# Single-carrier gain growth with a hard dead space

## Statement

Electrons enter a uniform avalanche layer of thickness $W$ at one face and drift to the other. The gain $M(W)$ is the mean number of electrons that leave the layer per injected electron, the injected one included. The premises are as follows.

1. Holes do not ionise. The ratio $k$ of the hole to the electron ionisation coefficient is set to $k=0$.
2. The field is uniform, so the ionisation law does not depend on position.
3. After its entry an electron cannot ionise over a distance $d>0$, the hard dead space. Beyond it, the electron ionises at the constant rate $A>0$ per unit length.
4. At an ionisation the parent electron and the new electron both start afresh, each with a full dead space $d$, and from then on they act independently.
5. No electron is lost, and each one moves in the drift direction only.

The rate $A$ applies after the dead space. It is not the reciprocal of the mean distance between ionisations, which is $d+1/A$.

**Growth rate.** For $W\to\infty$ the gain obeys

$$M(W)\,e^{-gW}\to C,$$

where $g$ is the single real solution of

$$g=A\left(2e^{-gd}-1\right),\qquad\text{that is}\qquad g=\frac{L\!\left(2Ad\,e^{Ad}\right)}{d}-A. \tag{1}$$

Here $L$ is the principal Lambert function, defined for $z\ge 0$ by $L(z)\,e^{L(z)}=z$ and $L(z)\ge 0$.

**Prefactor.** The constant is

$$C=\frac{1+A/g}{2\left[1+(A+g)d\right]}. \tag{2}$$

**Error bound.** With $n=\lfloor W/d\rfloor$,

$$\left|M(W)e^{-gW}-C\right|\le\left(1-e^{-gd}\right)\left(1-e^{-(A+g)d}\right)^{n}. \tag{3}$$

**Bracket.** With $\alpha=1/(d+1/A)$, the reciprocal of the mean ionisation distance,

$$\alpha\ln 2<g<\alpha. \tag{4}$$

## Proof

### Step 1: the distance to the next ionisation

Let $S(x)$ be the probability that a fresh electron has not ionised after a distance $x$. Premise 3 gives $S=1$ for $x\le d$ and $S'=-AS$ for $x>d$. Hence

$$S(x)=e^{-A(x-d)}\quad(x\ge d),$$

and the probability density of the ionisation distance is

$$h(x)=\begin{cases}0, & x<d,\\ A\,e^{-A(x-d)}, & x>d.\end{cases}$$

Its mean is $\int_0^\infty S\,dx=d+1/A$.

### Step 2: an integral equation for the gain

Consider the first ionisation of the injected electron.

- With probability $S(W)$ it does not occur inside the layer, and one electron leaves.
- If it occurs at $x<W$, two fresh electrons have the thickness $W-x$ still ahead of them. By premises 2 and 4 each yields $M(W-x)$ electrons on average.

The sum over both cases is

$$M(W)=S(W)+2\int_0^W h(x)\,M(W-x)\,dx. \tag{5}$$

The mean is finite: successive ionisations along a line of descent are at least $d$ apart, so at most $n=\lfloor W/d\rfloor$ of them fit into the layer, and at most $2^n$ electrons leave.

For $W\le d$ no ionisation is possible and $M(W)=1$. For $W\ge d$ insert $h$ and substitute $y=W-x$:

$$M(W)=e^{-A(W-d)}+2\int_0^{W-d}A\,e^{-A(W-d-y)}\,M(y)\,dy. \tag{6}$$

The right side needs $M$ only up to $W-d$. It therefore fixes $M$ on one interval of length $d$ after another, and $M$ is continuous, with $M(d)=1$.

### Step 3: a delay equation

Differentiate (6) for $W>d$. The upper limit contributes twice $A\,M(W-d)$. The exponentials contribute $-A$ times the whole right side, which is $-A\,M(W)$. Thus

$$M'(W)=A\left[2\cdot M(W-d)-M(W)\right],\qquad W>d. \tag{7}$$

The bracket is the mean number of electrons able to ionise at depth $W$. Indeed, $M(W)-M(W-d)$ ionisations took place in the last distance $d$, and each left two electrons that are still in their dead space. The number of remaining electrons is $M(W)-2[M(W)-M(W-d)]=2\cdot M(W-d)-M(W)$.

### Step 4: the growth rate

The trial function $e^{gW}$ satisfies (7) if

$$g=A\left(2e^{-gd}-1\right),\qquad\text{or}\qquad \left(1+\frac{g}{A}\right)e^{gd}=2. \tag{8}$$

The function $s-A(2e^{-sd}-1)$ increases strictly with real $s$, because its derivative is $1+2Ad\,e^{-sd}>0$. It equals $-A<0$ at $s=0$ and $2(1-e^{-Ad})A>0$ at $s=A$. So (8) has one real solution, and $0<g<A$.

To solve for $g$, multiply the second form of (8) by $Ad\,e^{Ad}$ and set $u=(A+g)d$:

$$u\,e^{u}=2Ad\,e^{Ad}.$$

Since $u>0$, the principal function applies and $u=L(2Ad\,e^{Ad})$. Then $g=u/d-A$, which is (1).

It remains to prove that the gain itself, with its initial values $M=1$ on $[0,d]$, grows in this way.

### Step 5: the scaled gain converges

Let $m(W)=e^{-gW}M(W)$ and $\lambda=A+g$. From (7), for $W>d$,

$$m'(W)=-g\,m(W)+2\,e^{-gd}A\,m(W-d)-A\,m(W).$$

By (8), $2\,e^{-gd}A=\lambda$, and so

$$m'(W)=\lambda\left[m(W-d)-m(W)\right]. \tag{9}$$

Divide the depth axis into cells $I_n=[(n-1)d,\,nd]$ with $n=1,2,\dots$. Let $U_n$ and $u_n$ be the maximum and minimum of $m$ on $I_n$. For a point $W=nd+z$ of the next cell, with $0\le z\le d$, the linear equation (9) integrates to

$$m(nd+z)=e^{-\lambda z}\,m(nd)+\lambda\int_0^z e^{-\lambda(z-y)}\,m\big((n-1)d+y\big)\,dy.$$

The integral involves values of $m$ on $I_n$ only, and its weights add up to $1-e^{-\lambda z}$. Therefore

$$m(nd+z)\le U_n-e^{-\lambda z}\left[U_n-m(nd)\right]\le U_n-e^{-\lambda d}\left[U_n-m(nd)\right],$$

$$m(nd+z)\ge u_n+e^{-\lambda z}\left[m(nd)-u_n\right]\ge u_n+e^{-\lambda d}\left[m(nd)-u_n\right].$$

The last step in each line uses $e^{-\lambda z}\ge e^{-\lambda d}$ and $u_n\le m(nd)\le U_n$, which holds because $nd$ belongs to $I_n$. Two consequences follow. First, the range of $m$ on $I_{n+1}$ lies within its range on $I_n$. Second, subtraction of the two bounds gives

$$U_{n+1}-u_{n+1}\le\left(1-e^{-\lambda d}\right)\left(U_n-u_n\right).$$

On the first cell $M=1$ and $m=e^{-gW}$, so $U_1=1$ and $u_1=e^{-gd}$. The ranges are nested and their widths shrink to zero, hence $m$ converges to a number $C$ that lies in every range. Since $C\ge e^{-gd}>0$, the gain grows as $e^{gW}$ with a nonzero prefactor. For $n=\lfloor W/d\rfloor$ the point $W$ lies in $I_{n+1}$, whose range has at most the width $(1-e^{-\lambda d})^n(1-e^{-gd})$. This is (3).

The same nesting gives a bound at every thickness: $e^{-gd}\,e^{gW}\le M(W)\le e^{gW}$.

### Step 6: the prefactor

Define, for $W\ge d$,

$$J(W)=m(W)+\lambda\int_{W-d}^{W}m(y)\,dy.$$

Its derivative is $m'(W)+\lambda[m(W)-m(W-d)]$, which vanishes by (9). So $J$ is constant and can be evaluated at both ends.

At $W=d$, where $m(y)=e^{-gy}$ on the whole range of integration,

$$J(d)=e^{-gd}+\frac{\lambda}{g}\left(1-e^{-gd}\right).$$

Equation (8) gives $e^{-gd}=(1+g/A)/2$ and $1-e^{-gd}=(1-g/A)/2$. Hence

$$J(d)=\frac{1+g/A}{2}\left(1+\frac{A-g}{g}\right)=\frac{1+A/g}{2}.$$

For $W\to\infty$, $m\to C$ and $J\to C(1+\lambda d)$. Equating the two values yields

$$C=\frac{1+A/g}{2\left[1+(A+g)d\right]},$$

which is (2).

### Step 7: the bracket

Let $p=g/A$, so that $0<p<1$. The logarithm of (8) is $gd=\ln 2-\ln(1+p)$. Therefore

$$\frac{g}{\alpha}=g\left(d+\frac1A\right)=\ln 2+p-\ln(1+p).$$

Since $\ln(1+p)<p$ for $p>0$, the ratio exceeds $\ln 2$. Its derivative with respect to $p$ is $p/(1+p)>0$, and its value at $p=1$ is 1, so it is below 1 for $p<1$. This proves (4). $\blacksquare$

## Consequences

**Vanishing dead space.** For $d\to0$ at fixed $A$, the bound $0<g<A$ forces $gd\to0$. Then (1) gives $g\to A$, and (2) gives $C\to1$. The limiting gain is $e^{AW}$.

**Longer dead space.** At fixed $A$, differentiate $\ln(A+g)+gd=\ln 2+\ln A$ with respect to $d$:

$$\frac{1}{A+g}\frac{\partial g}{\partial d}+g+d\,\frac{\partial g}{\partial d}=0,
\qquad
\frac{\partial g}{\partial d}=-\frac{g(A+g)}{1+(A+g)d}<0. \tag{10}$$

A longer dead space lowers the growth rate.

**Gain at finite thickness.** Number the ionisations along each line of descent. There are $2^{j-1}$ possible ionisations of generation $j$. Each lies at a depth that is the sum of $j$ independent distances with density $h$. This depth is $jd$ plus a sum of $j$ exponential distances of rate $A$, so the probability that it is below $W$ is

$$P_j=\frac{1}{(j-1)!}\int_0^{A(W-jd)}t^{\,j-1}e^{-t}\,dt\qquad (jd\le W),$$

and zero otherwise. Every ionisation adds one electron. By linearity of the mean,

$$M(W)=1+\sum_{j=1}^{\lfloor W/d\rfloor}2^{\,j-1}P_j. \tag{11}$$

This finite sum does not use $g$ or $C$ and so provides an independent check of the growth law.

## Numerical illustration: an AlInAsSb layer modelled with $k=0$

The multiplication layer of an AlInAsSb photodiode is modelled with $k=0$. Its thickness is $W=$ 1500 nm. The ionisation rate after the dead space is assumed to be $A=$ 30000 cm$^{-1}$, and the dead space is assumed to be $d=$ 80 nm. The results below belong to this model.

**Growth rate.** The dimensionless product is $Ad=$ 0.240. The argument of the Lambert function is $2Ad\,e^{Ad}=$ 0.610, and its value is $L=$ 0.4064. Equation (1) then gives

$g=$ 2.080 × 10⁴ cm$^{-1}$.

In the range of the growth law, the gain doubles with each additional thickness $\ln2/g=$ 333 nm.

**Gain.** Equation (2) gives $C=$ 0.8682, and the growth law yields

$M\approx C\,e^{gW}=$ 19.67.

**Check.** The layer holds at most 18 successive ionisations in one line of descent. The finite sum (11) over these generations gives $M=$ 19.67. By (3), the difference between the two gains is at most 9.3 × 10⁻⁹.

The layer thickness $W$ is varied in the plot of the scaled gain $M(W)\,e^{-gW}$ from the finite sum (11), with $A=$ 30000 cm$^{-1}$ and $d=$ 80 nm held fixed. The scaled gain falls as long as $W<d$, where no ionisation is possible and $M=1$. At $W=d$ it turns upwards, and it then settles at the constant $C$ of equation (2).

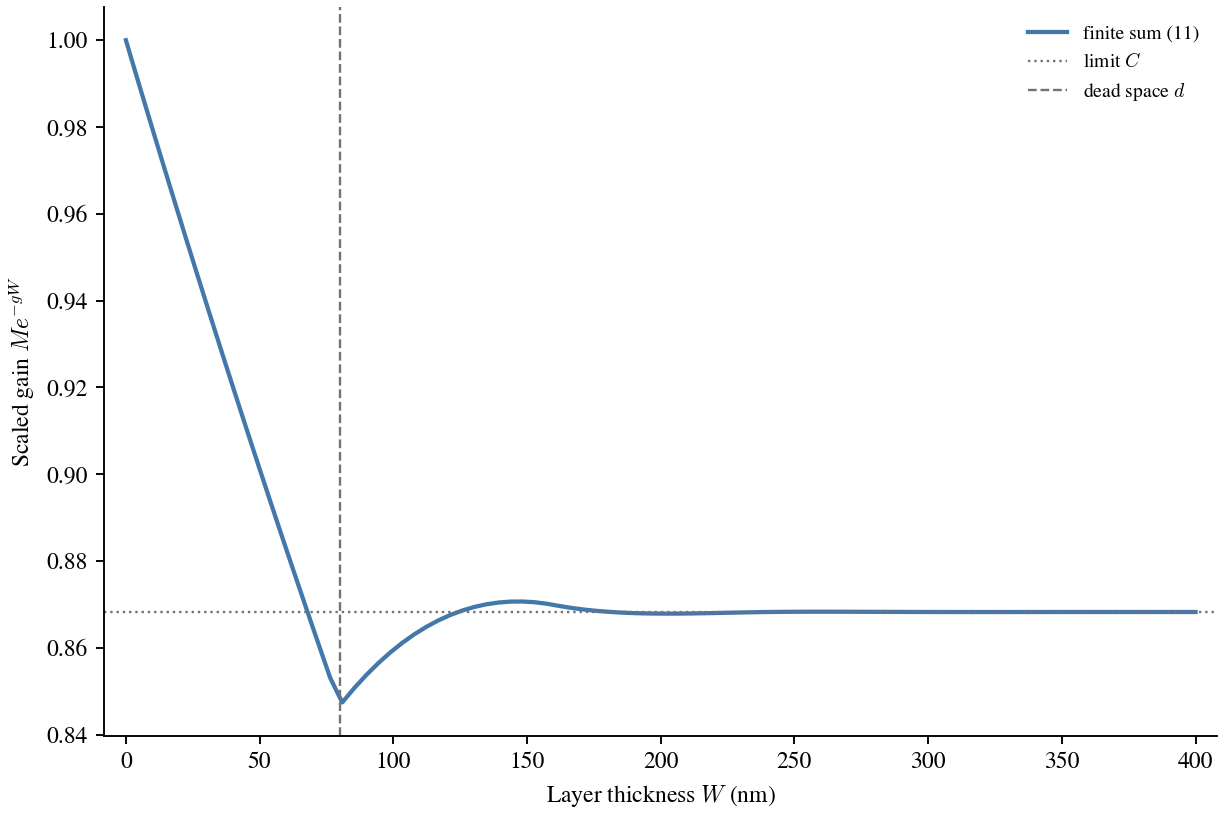

**Effect of the dead space at equal mean ionisation distance.** The mean distance is $d+1/A=$ 413 nm, so $\alpha=$ 2.419 × 10⁴ cm$^{-1}$ and $g/\alpha=$ 0.860, within the bracket (4). A layer without dead space and with the constant rate $\alpha$ has the same mean distance. Its gain is $e^{\alpha W}=$ 37.7, which is 1.92 times the gain with the dead space.